# Steady-state residue behind an emission barrier

## The model and the result

The photodiode of a CMOS pixel collects electrons during a frame and passes them to a sense node while the transfer gate is pulsed. Suppose that a potential barrier remains between the two while the gate is on, so that the electrons leave by thermal emission. Each departure lowers the energy of the electrons that stay and slows the emission that follows. We seek the level at which the photodiode is left after each pulse when every frame delivers the same signal.

Let $q>0$ be the elementary charge, $T$ the temperature and $C$ the capacitance of the photodiode, taken as constant. Let $N$ be the number of electrons in the photodiode minus the number it holds at a chosen reference level. Thus $N$ can have either sign, and $N=0$ denotes the reference level, which need not be an empty well. One added electron lowers the potential of the well by $q/C$ and raises the electron energy by $q^2/C$. With the top of the barrier held fixed by the gate, the barrier height is

$$E_b(N)=E_0-\frac{q^2N}{C}, \tag{1}$$

where $E_0$ is its height at the reference level. We take the emission rate, in electrons per unit time, to be $w=\nu\exp(-E_b/k_BT)$ with a constant prefactor $\nu$, and we let no electron return from the sense node. Define

$$N_s=\frac{Ck_BT}{q^2},\qquad \tau=\frac{N_s}{\nu}\,e^{E_0/k_BT}. \tag{2}$$

The pure number $N_s$ is the count of electrons that changes the barrier by $k_BT$. The time $\tau$ is the time in which $N_s$ electrons would leave if the rate kept its value at the reference level. In these terms

$$w(N)=\frac{N_s}{\tau}\,e^{N/N_s}. \tag{3}$$

A frame has two stages. In the first the gate is off, nothing is emitted, and $S>0$ signal electrons are added. In the second the gate is on for a time $t$, nothing is added, and electrons leave at the rate (3). We write $\theta$ for the time elapsed within a pulse, $0\le\theta\le t$, and keep $t$ for the pulse length. The *residue* is the level at the end of a pulse. Its steady-state value, measured from the reference level, is

$$\boxed{\,r=N_s\ln\!\left[\frac{\tau}{t}\left(1-e^{-S/N_s}\right)\right].} \tag{4}$$

The choice of reference has no physical effect. If the reference is moved up by $d$ electrons, the level becomes $N'=N-d$, and the rate (3) keeps its form with $\tau'=\tau e^{-d/N_s}$. Equation (4) then gives $r'=r-d$, which is the same state of the photodiode. A value of $r$ therefore has a meaning together with the $\tau$ that belongs to the same reference.

We derive (4) twice. The first route treats the charge as a continuous variable and integrates its equation of motion. The second counts single electrons as random events and finds the mean residue from the averages of a master equation, without solving for any trajectory. Both use the abbreviation

$$\lambda=e^{-S/N_s},\qquad 0<\lambda<1. \tag{5}$$

## First derivation: integration of the rate equation

### Discharge during one pulse

Let $N$ be a real variable that obeys, while the gate is on,

$$\frac{dN}{d\theta}=-\frac{N_s}{\tau}\,e^{N/N_s}. \tag{6}$$

The right side is negative at every level, so $N$ falls monotonically and can serve as the variable of integration. The time spent between the levels $N$ and $N-dN$ is $dN/w(N)$. The time needed to fall from an initial level $N_i$ to a lower level $N_f$ is then

$$\theta=\int_{N_f}^{N_i}\frac{\tau}{N_s}\,e^{-N/N_s}\,dN=\tau\left(e^{-N_f/N_s}-e^{-N_i/N_s}\right). \tag{7}$$

Solving for the lower level gives the discharge curve

$$N(\theta)=-N_s\ln\!\left(e^{-N_i/N_s}+\frac{\theta}{\tau}\right). \tag{8}$$

The initial level enters through the first term in the bracket and the elapsed time through the second. Since the first term is positive, the level at the end of a pulse lies below $N_s\ln(\tau/t)$, whatever the level at its start.

### The periodic state

In a steady state each frame repeats the one before. The photodiode begins the frame at the residue $r$, rises to $r+S$ as the signal is collected, and has to be back at $r$ when the pulse ends. The fall from $r+S$ to $r$ must therefore take the time $t$. With $N_i=r+S$ and $N_f=r$, equation (7) reads

$$t=\tau\,e^{-r/N_s}\left(1-e^{-S/N_s}\right). \tag{9}$$

For $S>0$ the right side decreases strictly from infinity to zero as $r$ runs over the real line. There is thus one solution for each $t>0$, and no second one. Multiplying by $e^{r/N_s}/t$ and taking the logarithm gives

$$r=N_s\ln\!\left[\frac{\tau}{t}\left(1-e^{-S/N_s}\right)\right],$$

which is (4).

### Approach to the periodic state

It remains to show that the pixel reaches this state. Let $r_j$ be the residue after frame $j$, with an arbitrary starting value $r_0$. The pulse of frame $j$ starts from $r_{j-1}+S$, so (8) gives

$$r_j=-N_s\ln\!\left(e^{-(r_{j-1}+S)/N_s}+\frac{t}{\tau}\right). \tag{10}$$

In the variable $u_j=e^{-r_j/N_s}$ this map is linear:

$$u_j=\lambda u_{j-1}+\frac{t}{\tau}. \tag{11}$$

Collecting the signal multiplies $u$ by $\lambda$, and the pulse adds $t/\tau$. Applying (11) repeatedly and summing the geometric series, we find

$$u_j=\lambda^ju_0+\frac{t}{\tau}\,\frac{1-\lambda^j}{1-\lambda}=u_*+\lambda^j(u_0-u_*),\qquad u_*=\frac{t}{\tau(1-\lambda)}. \tag{12}$$

Because $\lambda<1$, the sequence converges to $u_*$ from any start, and $-N_s\ln u_*$ is the residue (4). The deviation $u_j-u_*$ is proportional to $e^{-jS/N_s}$, so it decays with a constant of $N_s/S$ frames.

By conservation of charge, the number of electrons delivered to the sense node in frame $j$ is

$$Q_j=r_{j-1}+S-r_j. \tag{13}$$

As the residue converges, $Q_j$ tends to $S$. In the steady state the whole signal of each frame is delivered: the residue has risen or fallen to the level at which a pulse of length $t$ emits $S$ electrons.

## Second derivation: counting single electrons

### The master equation

Now let the level be an integer $n$, and let $S$ be a positive integer. During a pulse the electrons leave one at a time. A photodiode at level $n$ passes to $n-1$ in a short interval $d\theta$ with probability $w_n\,d\theta$, independently of its past, where

$$w_n=\frac{N_s}{\tau}\,e^{an},\qquad a=\frac{1}{N_s}. \tag{14}$$

By convention the rate is evaluated at the level before the electron leaves. The probability $P_n(\theta)$ of level $n$ gains from the level above and loses to the level below:

$$\frac{dP_n}{d\theta}=w_{n+1}P_{n+1}-w_nP_n. \tag{15}$$

Between pulses the whole distribution is shifted upward by $S$. We let $n$ range over all integers and start from a definite level $n_0$.

Angle brackets denote averages over $P_n$. Those needed below are finite, for the following reason. Up to the end of frame $j$ the level cannot exceed $n_0+jS$, so the emission rate is bounded by its value at that level. The number of electrons emitted is then stochastically bounded by a Poisson variable of finite mean, and a Poisson variable has finite exponential moments of every order. Hence $\langle n\rangle$ and $\langle e^{cn}\rangle$ are finite for every real $c$, and the sums that define them converge absolutely.

Multiply (15) by a function $f(n)$ of one of these kinds, sum over $n$, and lower the summation index by one in the gain term. The result is

$$\frac{d\langle f\rangle}{d\theta}=\big\langle w_n\,[f(n-1)-f(n)]\big\rangle. \tag{16}$$

We shall use (16) to enclose the mean level $\mu=\langle n\rangle$ between two bounds.

### A closed set of moments

Choose $f(n)=e^{-pan}$ with $p=1,2,\dots$, and define

$$M_p=\langle e^{-pan}\rangle,\qquad M_0=1.$$

For this choice $f(n-1)-f(n)=(e^{pa}-1)\,e^{-pan}$. The factor $e^{an}$ in the rate lowers the order $p$ by one, and (16) becomes

$$\frac{dM_p}{d\theta}=\frac{N_s}{\tau}\,(e^{pa}-1)\,M_{p-1}. \tag{17}$$

Each moment is driven by the one below it, so the equations can be solved in order with no truncation. The first is

$$\frac{dM_1}{d\theta}=\frac{\gamma}{\tau},\qquad \gamma=\frac{e^a-1}{a}>1. \tag{18}$$

Whatever the shape of the distribution, a pulse adds $\gamma t/\tau$ to $M_1$. The shift $n\to n+S$ multiplies $M_p$ by $\lambda^p$. The value of $M_1$ at the end of frame $j$ therefore satisfies $M_{1,j}=\lambda M_{1,j-1}+\gamma t/\tau$, and

$$M_{1,j}=\lambda^je^{-an_0}+\frac{\gamma t}{\tau}\,\frac{1-\lambda^j}{1-\lambda}. \tag{19}$$

Introduce the abbreviation

$$\rho=N_s\ln\!\left[\frac{\tau}{t}(1-\lambda)\right], \tag{20}$$

to which this route has so far given no physical meaning. As $j\to\infty$, equation (19) gives

$$M_{1,j}\to\frac{\gamma t}{\tau(1-\lambda)}=\gamma\,e^{-a\rho}. \tag{21}$$

### Lower bound on the mean

Jensen's inequality states that the average of a convex function is at least the function of the average. Applied to $e^{-an}$ it gives $M_1\ge e^{-a\mu}$, that is, $\mu\ge-N_s\ln M_1$. Let $\mu_j$ be the mean at the end of frame $j$. From (21),

$$\liminf_{j\to\infty}\mu_j\ge\rho-\Delta,\qquad \Delta=N_s\ln\gamma. \tag{22}$$

To find the size of $\Delta$, write

$$\gamma=e^{a/2}\,\frac{\sinh(a/2)}{a/2}.$$

The series of $\sinh x/x$ has the terms $x^{2m}/(2m+1)!$, and that of $e^{x^2/6}$ has the terms $x^{2m}/(6^m m!)$. Since $(2m+1)!\ge6^m m!$, we have $1\le\sinh x/x\le e^{x^2/6}$. Setting $x=a/2$ and taking logarithms gives

$$\frac12\le\Delta\le\frac12+\frac{1}{24N_s}. \tag{23}$$

In addition $\gamma$, being the average of $e^x$ over $0\le x\le a$, is smaller than $e^a$. Hence $\Delta<1$ for every $N_s$.

### Upper bound on the mean

Next choose $f(n)=n$ in (16). Then $f(n-1)-f(n)=-1$, and Jensen's inequality, applied this time to $e^{an}$, gives

$$\frac{d\mu}{d\theta}=-\frac{N_s}{\tau}\,\langle e^{an}\rangle\le-\frac{N_s}{\tau}\,e^{a\mu}. \tag{24}$$

A spread of levels thus empties at least as fast, on average, as a sharp level with the same mean. For the quantity $y=e^{-a\mu}$, the inequality (24) and $aN_s=1$ imply

$$\frac{dy}{d\theta}=-a\,y\,\frac{d\mu}{d\theta}\ge\frac{1}{\tau}.$$

A pulse increases $y$ by at least $t/\tau$. The signal adds $S$ to $\mu$ and so multiplies $y$ by $\lambda$. At the ends of successive frames $y_j\ge\lambda y_{j-1}+t/\tau$, and since $\lambda$ is positive the inequality can be iterated:

$$y_j\ge\lambda^je^{-an_0}+\frac{t}{\tau}\,\frac{1-\lambda^j}{1-\lambda}. \tag{25}$$

The right side tends to $e^{-a\rho}$. As $\mu_j=-N_s\ln y_j$ decreases with increasing $y_j$, the upper limit of $\mu_j$ is at most $\rho$. Together with (22),

$$\rho-\Delta\le\liminf_{j\to\infty}\mu_j\le\limsup_{j\to\infty}\mu_j\le\rho. \tag{26}$$

After many frames the mean residue is thus confined to an interval less than one electron wide, for any signal, pulse length and capacitance. The upper end of this interval is $\rho$, which by (20) and (5) is the expression (4).

### Concentration about the mean

The second moment shows how closely a single pixel follows this value. Since $e^{2a}-1=(e^a+1)(e^a-1)$, equations (17) and (18) give

$$\frac{dM_2}{d\theta}=(e^a+1)\,M_1\,\frac{dM_1}{d\theta}.$$

The combination

$$D=M_2-\tfrac12(e^a+1)\,M_1^2 \tag{27}$$

is therefore constant during a pulse. The signal multiplies both of its terms by $\lambda^2$, so $D_j=\lambda^{2j}D_0$, which tends to zero. The random variable $X=e^{-an}/M_1$, taken at the end of a pulse, has mean 1, and its variance tends to

$$\operatorname{Var}X=\frac{M_2}{M_1^2}-1=\frac{e^a-1}{2}. \tag{28}$$

This limit contains neither $S$ nor $t$. By Chebyshev's inequality, the probability that $X$ differs from 1 by more than a given $\varepsilon$ is, after many frames, at most $(e^a-1)/(2\varepsilon^2)$.

Now let $N_s\to\infty$ with $S/N_s$ and $t/\tau$ held fixed. Then $a\to0$ and $\gamma\to1$, and $X$ tends to 1 in probability. The definition of $X$ and equation (21) give

$$n=\rho-\Delta-N_s\ln X, \tag{29}$$

so that, in probability,

$$\frac{n}{N_s}\to\ln\!\left[\frac{\tau}{t}\left(1-e^{-S/N_s}\right)\right].$$

This is (4) again, now as the limit of the random residue of a single pixel. Expanding (29) to first order in $X-1$ gives the linearised standard deviation of the residue,

$$\sigma=N_s\sqrt{\frac{e^a-1}{2}}, \tag{30}$$

whose ratio to $\sqrt{N_s/2}$ tends to 1 in the same limit.

### A check with few electrons

The bounds can be compared with a direct solution of (15). Take $N_s$ = 2, $S$ = 2 and $t/\tau$ = 0.5, and keep the sixteen levels $-8\le n\le7$. Starting from $n_0=0$, apply the shift by $S$ and the matrix exponential of (15) alternately for 32 frames. The mean residue is then 0.215, between the bounds $\rho-\Delta$ = -0.052 and $\rho$ = 0.469. The variance of $X$ computed from the distribution is 0.3244, and (28) gives 0.3244.

## What each route assumes

### Premises common to both

1. **An exponential emission law with fixed constants.** The capacitance, the temperature, the prefactor $\nu$ and the top of the barrier do not depend on the level. This makes $e^{-N/N_s}$ grow linearly in time in the first route and closes the moment equations in the second.
2. **One-way transfer.** No electron returns from the sense node, and the charge gathered there does not change the barrier. Equations (6) and (15) accordingly contain no inflow from it.
3. **Separate stages.** Nothing is emitted while the gate is off, and no signal or dark charge arrives while it is on. The arrival times of the signal electrons within the first stage then drop out, and the frame rate enters the residue through $S$ alone.
4. **Identical frames.** The signal $S>0$ and the pulse length $t$ are the same in every frame, and the photodiode is not reset by any other path. The signal has no shot noise in either route.
5. **A barrier and a supply of electrons.** The law (3) is taken to hold at every level visited. For it to describe emission over a barrier in the periodic state, (1) requires $E_0>q^2(r+S)/C$, and the well must still contain electrons at the level $r$.

The pulse has been taken as rectangular, but that premise can be relaxed. If the top of the barrier follows a prescribed course during the pulse, $\tau$ becomes a function of $\theta$. Equations (6), (18) and (24) can still be integrated, and both routes hold with $t/\tau$ replaced by $\int_0^t d\theta/\tau(\theta)$.

### Premises of the first route

The first route takes the level to be a real number that evolves without fluctuation. The signal need not be an integer. If $N$ is read as the mean over many pixels, then (6) amounts to replacing $\langle e^{an}\rangle$ by $e^{a\langle n\rangle}$ in the equality in (24). In return for this premise the route gives a single value of the residue, the discharge curve (8) and the transient (12). It contains no measure of the error made by the replacement.

### Premises of the second route

The second route takes the level and the signal to be integers and the emission to be a Markov process: the chance of the next departure depends on the present level and not on earlier departures. It extends the rates (14) to all integers, so the well has no bottom in this model, and it starts from a definite level. Its convention for the rate fixes the result at the scale of one electron. Evaluating the rate at $n-\delta$ in place of $n$ would replace $\tau$ by $\tau e^{a\delta}$ and raise both bounds in (26) by $\delta$.

This route makes no replacement of averages. At finite $N_s$ it gives the interval (26) for the mean, and it gives (4) as a single value in the limit of large $N_s$.

The second route also supplies the error of the first, frame by frame. Start both from $r_0=n_0$. The right side of (25) is then the $u_j$ of (12), so $y_j\ge u_j$. Since $\gamma>1$, equation (19) gives $M_{1,j}\le\gamma u_j$. With $y_j\le M_{1,j}$ it follows that

$$r_j-\Delta\le\mu_j\le r_j \tag{31}$$

in every frame. The continuous description overestimates the mean residue of the counting model by at most $\Delta$, during the transient as well as in the steady state.

## Consequences for a fast video pixel

### Dependence on signal and pulse length

The two limits of (4) are

$$r\simeq N_s\ln\frac{\tau S}{tN_s}\quad(S\ll N_s),\qquad r\to N_s\ln\frac{\tau}{t}\quad(S/N_s\to\infty). \tag{32}$$

The residue rises logarithmically with a weak signal and saturates with a strong one. For $t<\tau$ it crosses the reference level at

$$S_0=-N_s\ln(1-t/\tau), \tag{33}$$

and it is negative for smaller signals. Doubling the pulse length lowers the residue by $N_s\ln2$ at every signal. The difference between the residues of two signals is therefore independent of $t$ and $\tau$.

Suppose now that the light is switched off after the steady state has been reached. In the dark frames (11) holds with $\lambda$ replaced by 1, so each pulse adds $t/\tau$ to $u$. By (12), $t/\tau=u_*(1-\lambda)$, where $\lambda$ still refers to the earlier signal. After $j$ dark frames $u=u_*[1+j(1-\lambda)]$, and the charge delivered in dark frame $j$, the lag, is

$$L_j=N_s\ln\frac{1+j(1-\lambda)}{1+(j-1)(1-\lambda)},\qquad L_1=N_s\ln\!\left(2-e^{-S/N_s}\right). \tag{34}$$

The pulse length has cancelled: within this model a longer pulse lowers the residue but leaves the lag after a steady exposure unchanged. The first lag $L_1$ approaches $N_s\ln2$ for a strong signal, and $L_1/S$ approaches 1 for a weak one.

### Numerical example

Consider video at $f$ = 1000 frames per second with a transfer pulse of $t$ = 100 ns, at $T$ = 300 K. For the model pixel we assume a capacitance $C$ = 1 fF, a time $\tau$ = 1000 ns and a barrier $E_0$ = 0.3 eV at the reference level. The numbers that follow belong to this model.

Equation (2) gives $N_s$ = 161.4 electrons. The residue saturates at 371.5 electrons and crosses the reference level at $S_0$ = 17.0 electrons per frame. The table lists the residue (4), the decay time $N_s/(Sf)$ of the deviation in (12), and the first lag (34).

| $S$ (electrons) | $r$ (electrons) | $N_s/(Sf)$ (ms) | $L_1$ (electrons) | $L_1/S$ |
|---|---|---|---|---|
| 2 | -337.9 | 80.7 | 1.98 | 0.988 |
| 20 | 24.7 | 8.07 | 17.8 | 0.890 |
| 100 | 246.9 | 1.61 | 61.3 | 0.613 |
| 500 | 364.1 | 0.323 | 108 | 0.216 |

The highest level reached in these periodic states is $r+S$ = 864.1 electrons, in the last row. There the barrier (1) is still 0.162 eV high, so the first condition of premise 5 is met. The negative residue in the first row requires that the well hold more than 337.9 electrons at the reference level.

In the counting model the mean residue lies at most $\Delta$ = 0.5003 electron below each tabulated value, and the linearised standard deviation (30) is 9.0 electrons in every row. Doubling the pulse to 200 ns would lower each residue by 111.8 electrons and leave the decay times and the lags as they stand.

The plot below shows the residue (4) against the signal for pulses of $t$ = 100 ns and $2t$, with $N_s$ = 161.4 and $\tau$ = 1000 ns held fixed; the points are the tabulated values. For the shorter pulse the residue follows the logarithmic limit in (32) at weak signals and bends over near $S=N_s$, where the two limits meet, toward its saturation value of 371.5 electrons. The longer pulse gives the same curve, lowered by $N_s\ln2$.

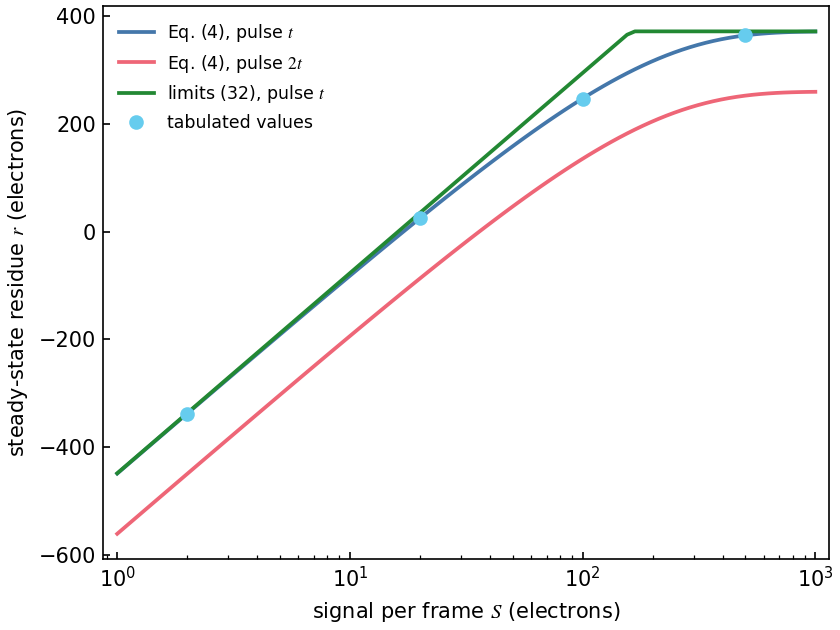

